Isotropic flux through the cavity wall in the Ewald finite-size correction for an ion

The finite-size correction for an ion in a cubic periodic box contains a lattice constant ξ and two cavity terms, in (R/L)² and (R/L)⁵. I can obtain this form by assuming that the displacement flux through the cavity wall is the same in every direction, although the lattice of images has cubic symmetry. Here I locate the step that uses this assumption, derive the first term that appears without it, and bound the sum of all such terms.

1. Premises

I use SI units. A point charge q sits at the centre of a spherical cavity of radius R in a periodically repeated cube of edge L, with x = R/L < 1/2. The relative permittivity εᵣ is 1 in the cavity and ε > 1 outside. The solvent responds linearly and locally, and R stays fixed during charging. By Ewald boundary conditions I mean that the potential is periodic and that a uniform background of density −q/L³ fills the whole box, cavity included. The background is switched on together with the ion.

I write the potential as qψ/(4πε₀) in the empty box and as qu/(4πε₀) with solvent, so that

∇²ψ = ∇·(εᵣ∇u) = −4π[δ(r) − 1/L³].  (1)

The constant in ψ is fixed by requiring zero mean over the box. The symbols ∫in and ∫out denote volume integrals over the cavity and over the rest of the box, and ⟨…⟩ is the average over directions Ω. My energy unit is U = q²/(8πε₀L).

For r < L the vacuum potential splits into a spherical and an anisotropic part:

ψ = ψₛ + h,
ψₛ = 1/r + ξ/L + 2πr²/(3L³),
h = Σₗ fₗ(Ω) r^l/L^(l+1).  (2)

The quadratic term supplies the Laplacian of the background, and the constant term defines ξ. The function h is harmonic, and fₗ is a spherical harmonic of degree l. Cubic symmetry removes the odd degrees and l = 2, so every sum over l runs over 4, 6, 8, …

2. The charging free energy as a wall integral

Let ΔG be the solute–solvent charging free energy: the work of charging with solvent minus the work of charging in the empty periodic box. For linear response it is half the integral of E·D − E₀·D₀, where the index 0 marks the vacuum fields. The difference D − D₀ is periodic and free of divergence, so its product with the potential field E + E₀ integrates to zero. What remains is half the integral of E·D₀ − E₀·D, which vanishes inside the cavity. Therefore

ΔG = −U(1 − 1/ε) J,  J = (εL/4π) ∫out ∇ψ·∇u.  (3)

I apply Green's identity to the solvent region. Opposite faces of the box cancel by periodicity. In the solvent ε∇²u = 4π/L³, and the zero mean of ψ gives ∫out ψ = −∫in ψ. On the wall, continuity of the normal displacement lets me replace ε ∂u/∂r on the outer side by ∂u/∂r on the inner side. The result is

J = L⟨ψσ⟩ + (1/L²) ∫in ψ,  σ(Ω) = −R² ∂u/∂r,  (4)

with ψσ evaluated on the inner side of the wall. The displacement flux per unit solid angle is qσ/(4π). Gauss's law, applied to the ion and the enclosed background, fixes its mean:

⟨σ⟩ = 1 − (4π/3)x³.  (5)

3. Where the assumption enters

Equation (4) needs the average of a product, whereas Gauss's law supplies the average of one factor. If σ is the same in every direction, then

⟨ψσ⟩ = ⟨ψ⟩⟨σ⟩,  (6)

and I can finish without solving any boundary-value problem. This factorisation is the step that uses the assumption. Since h averages to zero on every sphere, (2) gives

L⟨ψ⟩ = 1/x + ξ + (2π/3)x²,
(1/L²) ∫in ψ = 2πx² + (4π/3)ξx³ + (8π²/15)x⁵.

When I insert these into (4), the terms in ξx³ cancel, and J = 1/x + B₀ with

B₀ = ξ + (4π/3)x² − (16π²/45)x⁵.  (7)

The term 1/x yields the Born free energy ΔG∞ = −q²(1 − 1/ε)/(8πε₀R). I define the correction C = ΔG∞ − ΔG as the amount to be added to the periodic result. Under the assumption it is

C₀ = U(1 − 1/ε)[ξ + (4π/3)x² − (16π²/45)x⁵].  (8)

If the periodic result already includes the Ewald self-energy Uξ of the ion, the amount to be added is

C₀ − Uξ = −Uξ/ε + U(1 − 1/ε)[(4π/3)x² − (16π²/45)x⁵].  (9)

This consists of a ξ/ε remainder and the two cavity terms. The self-energy does not involve the cavity, so dropping the assumption changes (8) and (9) by the same amount δC.

4. Dropping the assumption

Inside the cavity, u differs from ψₛ by a constant and a harmonic function of cubic symmetry, which I write as w = Σₗ wₗ(Ω) r^l/L^(l+1). Then σ − ⟨σ⟩ = −Σₗ l wₗ x^(l+1). Harmonics of different degree are orthogonal, so the covariance that (6) discards adds to B₀ the amount

δB = −Σₗ l ⟨fₗwₗ⟩ x^(2l+1),  δC = U(1 − 1/ε) δB.  (10)

To find wₗ I split off a function v by writing

u = ψ/ε + v  in the solvent,
u = ψₛ(r) − (1 − 1/ε)ψₛ(R) + h/ε + v  in the cavity.

The explicit parts satisfy (1) in their own regions and agree on the wall. Hence v is periodic, continuous, and harmonic on each side of the wall, and w = h/ε + v up to a constant. Continuity of the normal displacement becomes

(∂v/∂r)in − ε(∂v/∂r)out = (1 − 1/ε) ∂h/∂r  at r = R.  (11)

The source on the right has no spherical part. In the solvent v is therefore a constant plus a lattice sum of multipoles of degree 4 and higher, one set on each cavity.

I first keep the multipoles of the central cavity. The part of v of degree l is then bₗ r^l/L^(l+1) inside and bₗ R^(2l+1)/(rL)^(l+1) outside, and these agree at r = R. Equation (11) gives

[l + (l + 1)ε] bₗ = (1 − 1/ε) l fₗ,

wₗ = fₗ/ε + bₗ = (2l + 1) fₗ/[l + (l + 1)ε].  (12)

The multipoles on the other cavities start at degree 4, with a strength proportional to R⁹. Their potential near the origin is of order x⁹ relative to h, so they change wₗ at order x⁹ and δB at order x¹⁸. The degree l = 8 enters δB at order x¹⁷. Thus (12) determines the terms of δB in x⁹ and x¹³.

5. The lattice coefficients and the first correction

I expand the potential of each image in Legendre polynomials Pₗ. Let n run over the nonzero integer vectors, with length ν and direction n/ν. For l ≥ 4 the lattice sum converges absolutely, and the quadratic potential of the background contributes nothing, so

fₗ(Ω) = Σₙ Pₗ(Ω·n/ν)/ν^(l+1).  (13)

There is one cubic-invariant harmonic of degree 4 and one of degree 6. With the direction cosines α, β, γ and s = α⁴ + β⁴ + γ⁴, they are

K₄ = (5/2)s − 3/2,  ⟨K₄²⟩ = 4/21,
K₆ = (231/2)α²β²γ² + (21/4)s − 17/4,  ⟨K₆²⟩ = 8/13.

Both equal 1 along a cube axis. Hence fₗ = cₗKₗ for these two degrees, where cₗ is the sum (13) with Ω along the third axis. Ewald splitting with the parameter √π/L turns the required constants into sums with Gaussian decay:

ξ = −3 + Σₙ [erfc(√π ν)/ν + exp(−πν²)/(πν²)],

cₗ = [1/Γ(l + 1/2)] Σₙ Pₗ(n₃/ν) [Γ(l + 1/2, πν²)/ν^(l+1) + (−1)^(l/2) π^(l−1/2) ν^(l−2) exp(−πν²)].

Here Γ with two arguments is the upper incomplete gamma function. Summing over components of n from −2 to 2, I get ξ = −2.8373, c₄ = 3.1082 and c₆ = 0.5733.

Equations (10) and (12) now give

δB = −(48/7) c₄² x⁹/(4 + 5ε) − 48 c₆² x¹³/(6 + 7ε) + O(x¹⁷).  (14)

The first correction to (8) and (9) is therefore

δC₉ = −[6c₄² q²/(7πε₀)] · (ε − 1)/[ε(4 + 5ε)] · R⁹/L¹⁰.  (15)

The ninth power arises because the anisotropic field grows as r³, and its square is integrated over the cavity volume. The dielectric factor vanishes at ε = 1, peaks at ε = 1 + 3/√5, and falls as 1/(5ε) for large ε.

The limit ε → ∞ gives me a check. The solvent is then an equipotential, so the problem inside the cavity is spherical and the assumption holds. The energy of the ion and the enclosed background in a grounded sphere, without the Coulomb self-energy of the point charge, is U[−1/x − (4π/3)x² + (16π²/45)x⁵]. This equals ΔG + Uξ from (3) and (7) in that limit, and (15) vanishes as it must.

6. A bound on all the discarded terms

An order symbol does not limit the size of the remainder at a given x, so I also want an inequality. I define

H = (L/4π) ∫in |∇h|² = Σₗ l ⟨fₗ²⟩ x^(2l+1),
M = (L/4π) ∫in ∇h·∇v.

By Green's identity, (10) reads δB = −(L/4π) ∫in ∇h·∇w = −(H/ε + M). Multiplying (11) by v and integrating over the wall gives

(L/4π)[∫in |∇v|² + ε ∫out |∇v|²] = (1 − 1/ε) M.

The left side is not negative, so M ≥ 0. It is also at least as large as its first term, so the Cauchy–Schwarz inequality gives M² ≤ H(1 − 1/ε)M, or M ≤ (1 − 1/ε)H. Together these yield

H/ε ≤ −δB ≤ H.  (16)

This holds for every x < 1/2 and includes the multipoles on all the cavities. Since H > 0, the flux is anisotropic at every finite ε, and C₀ lies above the full correction C of the model.

To bound H, I use |Pₗ| ≤ 1 in (13). The cubic shell whose largest component has magnitude m contains 24m² + 2 lattice points, each with ν ≥ m. For l ≥ 8 it follows that |fₗ| ≤ Z, where Z = 24ζ(7) + 2ζ(9) = 26.2 and ζ is the Riemann zeta function. Summing over the even degrees from 8 upward gives

H ≤ H₊ = (16/21)c₄²x⁹ + (48/13)c₆²x¹³ + Z²x¹⁷(8 − 6x⁴)/(1 − x⁴)²,

|δC| ≤ U(1 − 1/ε) H₊.  (17)

7. Size for a model of Li⁺ in ethylene carbonate

I represent Li⁺ by one elementary charge in a cavity with an assumed radius R = 0.2 nm, and ethylene carbonate by a continuum with an assumed permittivity ε = 90. The numbers below belong to this model. Its Born free energy is −343 kJ/mol. I take three boxes and give all energies in kJ/mol.

Quantity | L = 1 nm | L = 2 nm | L = 3 nm
x = R/L | 0.200 | 0.100 | 0.0667
C₀, from (8) | −183 | −96.0 | −64.5
Remainder −Uξ/ε in (9) | 2.19 | 1.10 | 0.730
Cavity term in x² | 11.5 | 1.44 | 0.426
Cavity term in x⁵ | −0.0771 | −0.00121 | −1.06 × 10⁻⁴
δC₉, from (15) | −5.13 × 10⁻⁶ | −5.01 × 10⁻⁹ | −8.69 × 10⁻¹¹
Bound (17) | 2.59 × 10⁻⁴ | 2.53 × 10⁻⁷ | 4.38 × 10⁻⁹

In each box the x⁵ term is the smallest in magnitude of the three terms in (9). The ratio of δC₉ to it is

135 c₄² x⁴/[7π²(4 + 5ε)],

which is 6.65 × 10⁻⁵ in the smallest box. There the x¹³ term of (14) is in turn 2.72 × 10⁻⁴ times the x⁹ term. Screening accounts for part of the small size: with the unscreened anisotropy w₄ = f₄, the x⁹ term would be larger by the factor (4 + 5ε)/9 = 50.4. That unscreened value is the leading term of the bound (17).

Because δC₉ scales as R⁹, I repeat the smallest box with a second assumed radius, 0.3 nm. Then δC₉ is −1.97 × 10⁻⁴ kJ/mol and the bound is 0.0105 kJ/mol, against an x⁵ term of −0.586 kJ/mol.

For R = 0.2 nm, the whole error of the isotropic-flux assumption is below one per cent of the x⁵ term in all three boxes. Since ΔG∞ is proportional to 1/R, the bound in the smallest box equals the shift in the Born free energy produced by a fractional change of 7.6 × 10⁻⁷ in the assumed radius.

How large can the cavity become before the error of the assumption rivals the x⁵ term? The plot shows the magnitudes of the three terms in (9), of δC₉ and of the bound (17) against R on logarithmic axes, for L = 1 nm and ε = 90. The bound rises more steeply than the x⁵ term and reaches 1.8 per cent of it at R = 0.3 nm, but it stays below that term even as the cavities approach contact at R = L/2.

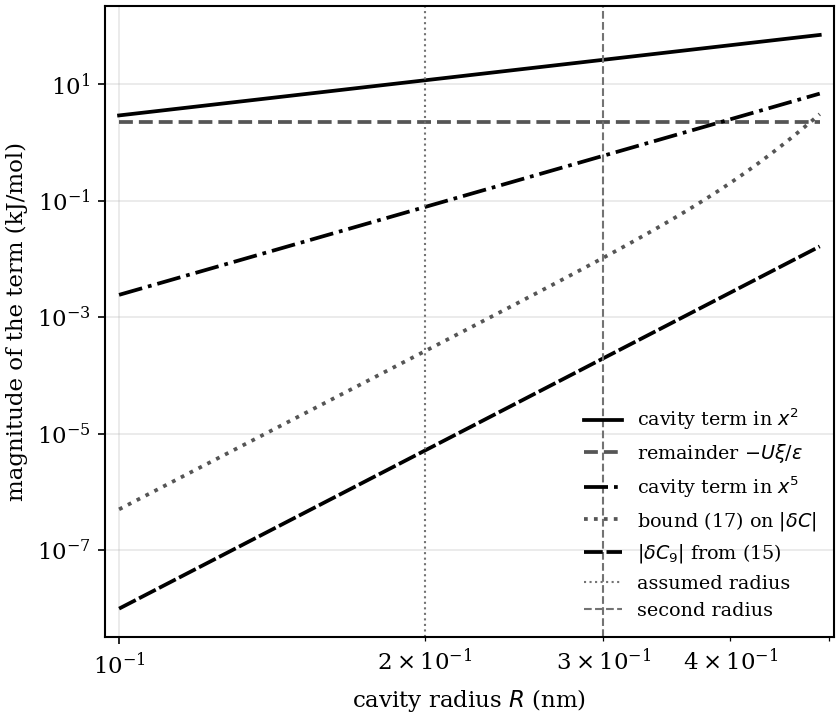

